# Speed of cascaded linear pump stages: limits and scaling for SF₆ in a turbomolecular and Holweck pump

## Premises and data

A train of $n$ pump stages carries an ideal gas in steady flow at one temperature $T$. The throughput $Q$ is $k_BT$ times the number of molecules passing per unit time. No gas enters or leaves between the stages, so $Q$ is the same in each. Stage $i$ has inlet pressure $p_{i-1}$ and outlet pressure $p_i$, and obeys

$$Q=S_i\left(p_{i-1}-\frac{p_i}{K_i}\right),\tag{1}$$

with positive $S_i$ and $K_i$ that do not depend on pressure. Thus $S_i$ is the speed at zero outlet pressure and $K_i$ is the compression $p_i/p_{i-1}$ at zero flow. Speeds are quoted in litres per second (L/s).

The gas is SF₆, of molecular mass $m=$ 146 amu, at 300 K and a throughput of 0.001 Pa m³/s. Pure H₂, of mass 2 amu, serves for comparison. The most probable molecular speed is $v=\sqrt{2k_BT/m}$ and the mean speed is $\bar c=2v/\sqrt\pi$. The rotor has an assumed blade speed $u=$ 300 m/s, and the speed ratio is $\sigma=u/v$.

The pump is a model with three parts, the first two in free-molecular flow. All its parameters are assumed, and the numerical results belong to this model.

- **Turbomolecular stage.** There are $N=$ 6 identical blade rows of open area $A=$ 0.03 m². Each face of a row receives Maxwellian gas at the local pressure. The forward and backward transmission probabilities are assumed to be $W_\pm=w[1\pm\tanh(\kappa/2)]$ with $\kappa=a\sigma$, where $w=$ 0.4 and $a=$ 0.8.
- **Holweck stage.** The grooves have total cross-section $A_H=$ 5 cm², depth $h=$ 3 mm and length $L_H=$ 100 mm. The gas in them is assumed to drift at the velocity $\beta u$, with $\beta=$ 0.2, and to diffuse with the coefficient $D=h\bar c$.
- **Backing pump.** It obeys $Q=S_b(p_2-p_u)$, which is (1) at a fixed exhaust pressure with $p_u=p_3/K_3$. For both gases the assumed values are $S_b=$ 10 L/s and $p_u=$ 0.02 Pa.

## Question 1. The series law

*Find the inlet speed of the train, bound it, and decide the best order of two stages.*

**Solution.** Put $\Pi_0=1$ and $\Pi_i=K_1K_2\cdots K_i$. Dividing (1) by $S_i\Pi_{i-1}$ gives

$$\frac{p_{i-1}}{\Pi_{i-1}}-\frac{p_i}{\Pi_i}=\frac{Q}{\Pi_{i-1}S_i}.$$

In the sum over $i$ the intermediate pressures cancel, leaving

$$p_0=\frac QS+\frac{p_n}{\Pi_n},\qquad \boxed{\frac1S=\frac1{S_1}+\frac1{K_1S_2}+\frac1{K_1K_2S_3}+\dots+\frac1{\Pi_{n-1}S_n}}\tag{2}$$

The train is therefore itself a linear stage, with speed $S$ and compression $\Pi_n$. The last term of the series belongs to the backing pump, whose own compression enters the ultimate pressure $p_n/\Pi_n$ and does not enter $S$. The speed $S$ is the slope $dQ/dp_0$ at fixed exhaust pressure. It approaches the quotient $Q/p_0$ when $p_0$ is far above the ultimate pressure.

A passive duct of conductance $C$ obeys $Q=C(p_{\rm in}-p_{\rm out})$ and is a stage with $S_i=C$ and $K_i=1$. At the inlet it adds $1/C$ to $1/S$. Behind stage $i$ it adds $1/(\Pi_iC)$.

For a stage with $K_i>1$, define the equal-pressure speed $\hat S_i=S_i(1-1/K_i)$, which is $Q/p$ when both ends are at the pressure $p$. If all stages ahead of the backing pump have $K_i>1$, (2) becomes

$$\frac1S=\sum_{i=1}^{n-1}\left(\frac1{\Pi_{i-1}}-\frac1{\Pi_i}\right)\frac1{\hat S_i}+\frac1{\Pi_{n-1}}\,\frac1{S_n}.\tag{3}$$

The weights of the reciprocal speeds are positive and add to one. Hence $S$ is a weighted harmonic mean, and lies between the smallest and the largest of $\hat S_1,\dots,\hat S_{n-1},S_n$.

Exchanging two adjacent stages leaves their product $K_1K_2$, and so every later term, unchanged. The reciprocal speeds of the pair in its two orders differ by

$$\frac1{S_{12}}-\frac1{S_{21}}=\left(1-\frac1{K_1}\right)\left(1-\frac1{K_2}\right)\left(\frac1{\hat S_1}-\frac1{\hat S_2}\right).$$

The train is faster when the stage with the larger equal-pressure speed comes first.

## Question 2. The two molecular stages

*Bring the turbomolecular and Holweck stages to the form (1).*

**Solution.** Maxwellian gas of number density $n_g$ strikes unit area at the rate $n_g\bar c/4$. With $S_0=A\bar c/4$, one blade row therefore carries

$$Q=S_0(W_+p_{\rm in}-W_-p_{\rm out}).$$

Its compression is $W_+/W_-=e^\kappa$ and its equal-pressure speed is $S_0(W_+-W_-)$. For $N$ rows the series (2) is geometric, and its sum gives

$$K_T=e^{N\kappa},\qquad S_T=\frac{\hat S_T}{1-e^{-N\kappa}},\qquad \hat S_T=2wS_0\tanh\frac\kappa2.\tag{4}$$

In the Holweck grooves, with $x$ measured from the inlet, drift and diffusion add to

$$Q=\hat S_H\,p-A_HD\,\frac{dp}{dx},\qquad \hat S_H=\beta uA_H.$$

At constant $Q$ the solution is

$$p(x)-\frac Q{\hat S_H}=\left(p_{\rm in}-\frac Q{\hat S_H}\right)e^{\lambda x/L_H},\qquad \lambda=\frac{\beta uL_H}{D}=\frac{\sqrt\pi\,\beta L_H}{2h}\,\sigma.$$

Setting $x=L_H$ and solving for $Q$ gives (1) with

$$K_H=e^\lambda,\qquad S_H=\frac{\hat S_H}{1-e^{-\lambda}}.\tag{5}$$

For SF₆, $v=$ 185 m/s and $S_0=$ 1564 L/s. The exponents are $\kappa=$ 1.30 and $\lambda=$ 9.59. The equal-pressure speeds are $\hat S_T=$ 715 L/s and $\hat S_H=$ 30 L/s, so by Question 1 the turbomolecular stage belongs first.

## Question 3. Dimensionless groups and regimes

*Reduce the parameters of the three-part pump and classify its regimes.*

**Solution.** By (2), $S$ depends on three speeds and two compressions, and not on $Q$ or $p_u$. The speeds share one dimension, so Buckingham's theorem makes $S/S_T$ a function of four groups: $S_H/S_T$, $S_b/S_T$, $K_T$ and $K_H$. The series law merges these into two:

$$S=\frac{S_T}{1+X+Y},\qquad X=\frac{S_T}{K_TS_H},\qquad Y=\frac{S_T}{K_TK_HS_b}.\tag{6}$$

The largest of $1$, $X$ and $Y$ names the regime. Expanding about that term gives the leading correction.

| Regime | Limit | Speed with leading correction |
|---|---|---|
| Turbo-limited | $X+Y\ll1$ | $S_T\,[1-(X+Y)]$ |
| Holweck-limited | $X\gg1+Y$ | $K_TS_H\,[1-(1+Y)/X]$ |
| Backing-limited | $Y\gg1+X$ | $K_TK_HS_b\,[1-(1+X)/Y]$ |

The boundaries lie on the lines $X=1$, $Y=1$ and $X=Y$, which meet at $X=Y=1$. A sum of three positive terms lies between its largest term and three times that term. Hence $S$ lies between one third of the smallest of $S_T$, $K_TS_H$, $K_TK_HS_b$ and that smallest value itself.

At fixed compressions, the logarithmic derivatives of $S$ with respect to $S_T$, $S_H$ and $S_b$ are $1$, $X$ and $Y$, each divided by $1+X+Y$. A given small fractional gain in speed is thus worth most in the stage that names the regime.

At fixed geometry and fixed $w$, $a$ and $\beta$, equations (4) and (5) make $K_T$, $K_H$, $S_T/(Av)$ and $S_H/(Av)$ functions of $\sigma$. The speed therefore has the similarity form

$$S=Av\,\Psi\!\left(\sigma,\frac{S_b}{Av}\right).$$

Multiplying $u$ and $S_b$ by one factor, and $T/m$ by its square, multiplies $S$ by that factor.

Equations (4) to (6) give the following values, with one case in each regime.

| Quantity | SF₆, full rotor speed | SF₆, one quarter of full speed | H₂, full rotor speed |
|---|---|---|---|
| $\sigma$ | 1.62 | 0.406 | 0.190 |
| $K_T$ | 2420 | 7.01 | 2.49 |
| $K_H$ | 1.46 × 10⁴ | 11.0 | 3.07 |
| $S_T$ (L/s) | 715 | 235 | 1360 |
| $S_H$ (L/s) | 30.0 | 8.25 | 44.5 |
| $X$ | 0.00986 | 4.06 | 12.2 |
| $Y$ | 2.03 × 10⁻⁶ | 0.305 | 17.7 |
| $S$ (L/s) | 708 | 43.8 | 43.8 |
| Regime | turbo-limited | Holweck-limited | backing-limited |

The first case is called the working point below. There the two later stages lower the speed from $S_T$ by 0.98 percent. With the two molecular stages exchanged, the compression would be the same and the speed would be 30.0 L/s.

## Question 4. Number of rows and groove length

*Find the limits of a short and a long stage, first alone and then with the pumps behind it.*

**Solution.** Both (4) and (5) have the form $S_{\rm st}=\hat S/(1-e^{-z})$, with $z=\ln K$ equal to $N\kappa$ or $\lambda$. Changing $N$ or $L_H$ changes $z$ and leaves $\hat S$ fixed. The two expansions are

$$S_{\rm st}=\frac{\hat S}{z}\left(1+\frac z2+\frac{z^2}{12}+\dots\right)\quad(z\ll1),\qquad S_{\rm st}=\hat S\left(1+e^{-z}+\dots\right)\quad(z\gg1).\tag{7}$$

The leading terms cross at $z=1$. As $u\to0$, the factor $\hat S/z$ tends to the conductance of the stage at rest,

$$C_T=\frac{wS_0}{N},\qquad C_H=\frac{A_HD}{L_H}.$$

For SF₆ these are 104 L/s and 3.13 L/s respectively.

Now let the stage be backed by a train of speed $S'$. By (3) the inlet speed $S_{\rm in}$ of the combination obeys

$$\frac1{S_{\rm in}}=\frac{1-e^{-z}}{\hat S}+\frac{e^{-z}}{S'}.\tag{8}$$

The derivative of the right side with respect to $z$ is $e^{-z}(1/\hat S-1/S')$. Lengthening the stage therefore raises the inlet speed if $\hat S>S'$, although the stage's own speed $S_{\rm st}$ falls. Expanding (8) in $z$ and in $e^{-z}$ gives

$$S_{\rm in}=S'\left[1+z\left(1-\frac{S'}{\hat S}\right)+O(z^2)\right],\qquad S_{\rm in}=\hat S\left[1-\left(\frac{\hat S}{S'}-1\right)e^{-z}+O(e^{-2z})\right].\tag{9}$$

The crossover is the point where the two terms of (8) are equal:

$$z^*=\ln\left(1+\frac{\hat S}{S'}\right),\qquad S_{\rm in}(z^*)=\frac{\hat S+S'}{2}.\tag{10}$$

The inlet speed is then halfway between its two limits. For $\hat S\gg S'$ the exponent $z^*$ grows as the logarithm of the mismatch $\hat S/S'$.

For the Holweck stage $S'=S_b$, and (10) is the condition $X=Y$. With SF₆ at full rotor speed it lies at $\lambda^*=$ 1.39, or a groove length of 14.5 mm. At the assumed length, the Holweck stage and backing pump together have the speed

$$S_F=\left(\frac1{S_H}+\frac1{K_HS_b}\right)^{-1},$$

which is 30.0 L/s.

For the turbomolecular stage $S'=S_F$, and (10) is the condition $X+Y=1$. Treating $N$ as continuous places it at $N^*=z^*/\kappa=$ 2.47 rows. By (9), each row added far beyond $N^*$ divides the remaining deficit $\hat S_T-S$ by $e^\kappa=$ 3.66.

## Question 5. Backing speed

*Find how large the backing pump must be for the inlet speed to saturate.*

**Solution.** Write $K=K_TK_H$, and let $S_P$ be the speed of the two molecular stages, so that $1/S_P=1/S_T+1/(K_TS_H)$. Then (2) reads

$$S=\frac{S_P}{1+S_b^*/S_b},\qquad S_b^*=\frac{S_P}{K}.$$

The two limits are

$$S\simeq KS_b\left(1-\frac{S_b}{S_b^*}\right)\quad(S_b\ll S_b^*),\qquad S\simeq S_P\left(1-\frac{S_b^*}{S_b}\right)\quad(S_b\gg S_b^*).$$

At the crossover $S=S_P/2$. For SF₆ at full rotor speed, $S_P=$ 708 L/s and $S_b^*=$ 2.01 × 10⁻⁵ L/s, far below the assumed backing speed. For H₂, $S_P=$ 102 L/s and $S_b^*=$ 13.4 L/s, which exceeds it.

The ratio of the backing term to the Holweck term follows from (5) and (6), with $\hat S_H=\lambda C_H$:

$$\frac YX=\frac{C_H}{S_b}\,\frac{\lambda}{e^\lambda-1}.$$

The last factor is less than one for $\lambda>0$, and $C_H$ does not depend on $u$. For SF₆, $C_H<S_b$, so no rotor speed makes the model backing-limited. For H₂, $C_H=$ 26.7 L/s exceeds $S_b$, and the backing term exceeds the Holweck term when $\lambda<\lambda^*$.

## Question 6. Rotor speed and molecular mass

*Both parameters enter $\sigma\propto u\sqrt{m/T}$, and the mass also sets the speed scale $v$. Find their limits and locate the crossovers.*

**Slow rotor.** Let $u\to0$ at fixed $m$ and $T$. Inserting the first expansion of (7) and the expansions of $1/K_T$ and $1/K_H$ into (2) gives

$$\frac1S=\frac1{S_{\rm rest}}-B+O(\sigma^2),\qquad \frac1{S_{\rm rest}}=\frac1{C_T}+\frac1{C_H}+\frac1{S_b},$$

$$B=\frac{N\kappa}{2C_T}+\frac{N\kappa+\lambda/2}{C_H}+\frac{N\kappa+\lambda}{S_b}.$$

At rest the pump is two ducts in series with the backing pump. Since $B$ is proportional to $u$, the speed starts as $S\simeq S_{\rm rest}(1+u/u_1)$, where $u_1=u/(S_{\rm rest}B)$ is a constant. For SF₆, $S_{\rm rest}=$ 2.33 L/s and $u_1=$ 22.2 m/s.

**Light gas.** Let $m\to0$ at fixed $u$ and $T$. Write (4) as

$$\hat S_T=S_d\,\frac{\tanh(\kappa/2)}{\kappa/2}=S_d\left(1-\frac{\kappa^2}{12}+\dots\right),\qquad S_d=wS_0\kappa=\frac{waAu}{2\sqrt\pi}.\tag{11}$$

Neither $S_d$ nor $\hat S_H$ depends on the mass, and at full rotor speed $S_d=$ 812 L/s. Applying the first expansion of (9) to each stage gives

$$S=S_b\left[1+N\kappa\left(1-\frac{S_b}{S_d}\right)+\lambda\left(1-\frac{S_b}{\hat S_H}\right)+O(\sigma^2)\right].$$

The speed tends to $S_b$, with a correction proportional to $\sqrt m$. This limit differs from that of the slow rotor, although $\sigma\to0$ in both, because the conductances grow as $m^{-1/2}$ and the second similarity group $S_b/(Av)$ now tends to zero as well.

**Fast rotor or heavy gas.** Let $\sigma\to\infty$ through either $u$ or $m$. By (3), $S_F$ lies between $\hat S_H$ and $S_b$, so $\hat S_T/S_F$ stays bounded. By (9), $S$ then differs from $\hat S_T$ by a fraction of order $e^{-N\kappa}$. Expanding the hyperbolic tangent in (4) gives, for $N\ge2$,

$$S=2wS_0\left[1-2e^{-\kappa}+O(e^{-2\kappa})\right].$$

The ceiling $2wS_0$ is independent of $u$ and proportional to $\sqrt{T/m}$. For SF₆ it is 1251 L/s.

**Lower crossover.** By (10), the turbomolecular term equals the sum of the other two when $e^{N\kappa}-1=\hat S_T/S_F$. Using (8) for $S_F$ and (11) for $\hat S_T$, this condition becomes

$$e^{Na\sigma}-1=\rho\,\frac{\tanh(\kappa/2)}{\kappa/2}\left[1+\left(\frac{\hat S_H}{S_b}-1\right)e^{-\lambda}\right],\qquad \rho=\frac{S_d}{\hat S_H}=\frac{waA}{2\sqrt\pi\,\beta A_H}.\tag{12}$$

The number $\rho$ is independent of $u$, $m$ and $T$. When the two factors that multiply it are close to one, the root is close to

$$\sigma_0=\frac{\ln(1+\rho)}{Na}.$$

Keeping the first-order departure of each factor from one, evaluated at $\sigma_0$, gives

$$\sigma^*\simeq\sigma_0+\frac{\rho}{(1+\rho)Na}\left[\left(\frac{\hat S_H}{S_b}-1\right)e^{-\lambda}-\frac{\kappa^2}{12}\right]_{\sigma_0}.\tag{13}$$

To leading order, the crossover blade speed is $\sigma_0v\propto\sqrt{T/m}$ and the crossover mass is $2k_BT\sigma_0^2/u^2$. The model has $\rho=$ 27.1 and $\sigma_0=$ 0.695, with the following results.

| Parameter varied | From $\sigma_0$ | From (13) | Numerical root of (12) |
|---|---|---|---|
| Blade speed for SF₆ (m/s) | 128.4 | 127.7 | 127.7 |
| Mass at full rotor speed (amu) | 26.76 | 26.87 | 26.86 |

**Upper crossover.** The asymptotes $S_d$ and $2wS_0$ of $\hat S_T$ cross at $\kappa=2$, that is, at $\sigma=2/a$. For SF₆ this is a blade speed of 462 m/s. The two crossovers stand in the ratio $a\sigma_0/2=\ln(1+\rho)/(2N)$, so adding rows widens the interval between them.

The limits and the two crossovers in blade speed appear together when $S$ from (6) is plotted against $u$ for SF₆ at 300 K, with the geometry and $S_b=$ 10 L/s held fixed. The speed starts from $S_{\rm rest}=$ 2.33 L/s, climbs steeply above the slow-rotor approximation, and reaches about half of $\hat S_T$ at the lower crossover, 128 m/s. It joins $\hat S_T$ in the interval between this and the upper crossover at 462 m/s, beyond which both level off at the ceiling $2wS_0$.

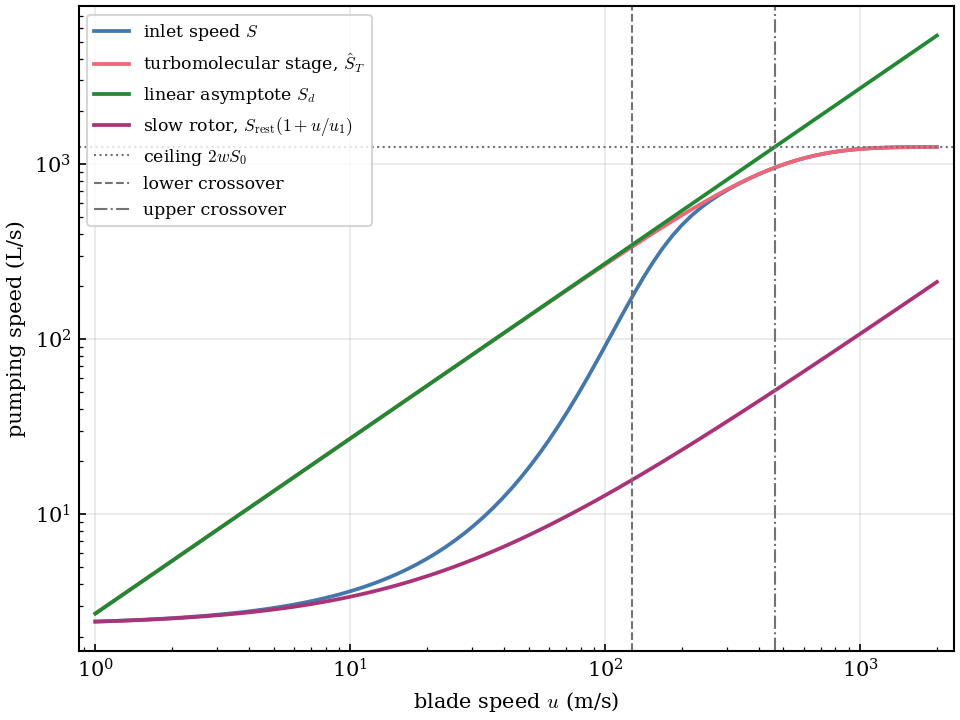

Well inside this interval $S\simeq S_d$, which is proportional to $u$ and independent of mass and temperature. The working point lies between the two crossovers, with $S/S_d=$ 0.872 and $S/(2wS_0)=$ 0.566.

At full rotor speed $S_b$ is smaller than both $S_d$ and $\hat S_H$, so $S$ rises from $S_b$ as the mass grows from zero. It tends to zero as $m^{-1/2}$ at large mass, and therefore has a maximum. Numerical maximisation of (6) gives 717 L/s at 110 amu.

## Question 7. Throughput and range of validity

*Find the pressures at the working point and the range of throughput in which $Q/p_0$ is given by the series law.*

**Solution.** For the three-part pump, (2) gives $p_0=Q/S+p_u/K$. The remaining dimensionless group is $Q/Q^*$, where

$$Q^*=\frac{Sp_u}{K},\qquad \frac{Q}{p_0}=\frac{S}{1+Q^*/Q}.$$

The two limits are

$$\frac Q{p_0}\simeq\frac{KQ}{p_u}\left(1-\frac Q{Q^*}\right)\quad(Q\ll Q^*),\qquad \frac Q{p_0}\simeq S\left(1-\frac{Q^*}{Q}\right)\quad(Q\gg Q^*).$$

At the crossover the inlet pressure is twice the ultimate pressure $p_u/K$. At full rotor speed, $Q^*$ is 4.01 × 10⁻¹⁰ Pa m³/s for SF₆ and 1.14 × 10⁻⁴ Pa m³/s for H₂.

The pressures follow from (1), working upstream from the backing pump:

$$p_2=p_u+\frac Q{S_b},\qquad p_1=\frac Q{S_H}+\frac{p_2}{K_H},\qquad p_0=\frac Q{S_T}+\frac{p_1}{K_T}.$$

At the working point, $p_2=$ 0.120 Pa, $p_1=$ 0.0333 Pa and $p_0=$ 0.00141 Pa. The running compression $p_2/p_0$ is 85.0. It lies between its zero-flow value $K=$ 3.53 × 10⁷ and its large-throughput limit $S/S_b=$ 70.8.

The free-molecular premise requires a Knudsen number $\mathrm{Kn}\gg1$ in both molecular stages. Define $\mathrm{Kn}$ as the hard-sphere mean free path

$$\ell=\frac{k_BT}{\sqrt2\,\pi d^2p}$$

divided by the groove depth or the blade gap. Take an assumed molecular diameter $d=$ 0.5 nm and an assumed blade gap of 5 mm.

Along a groove, $p-Q/\hat S_H$ varies exponentially, and across each blade row $p-Q/\hat S_T$ is multiplied by $e^\kappa$. The pressure is thus monotonic within each stage. Since $p_0<p_1<p_2$, the smallest Knudsen numbers occur at the outlets: 22.4 for the blades and 10.4 for the grooves.

The groove outlet reaches $\mathrm{Kn}=1$ at the pressure and throughput

$$p_K=\frac{k_BT}{\sqrt2\,\pi d^2h},\qquad Q_K=S_b(p_K-p_u),$$

which are 1.24 Pa and 0.0122 Pa m³/s. At that throughput, with SF₆ at full rotor speed, the blade outlet has $\mathrm{Kn}=$ 1.83, so the grooves set the bound. For this gas and rotor speed, $Q/p_0$ is given by the series law in the range

$$Q^*\ll Q\ll Q_K,$$

and the working point has $Q/Q^*=$ 2.49 × 10⁶ and $Q/Q_K=$ 0.0818.

At the given throughput, keeping $p_2<p_K$ requires $S_b>Q/(p_K-p_u)$, which is 0.818 L/s. This exceeds the crossover $S_b^*$ of Question 5 by a factor of 4.07 × 10⁴. At the working point, the lower limit on the backing speed is therefore set by the free-molecular premise in the Holweck grooves, which is reached before the backing term takes over the series.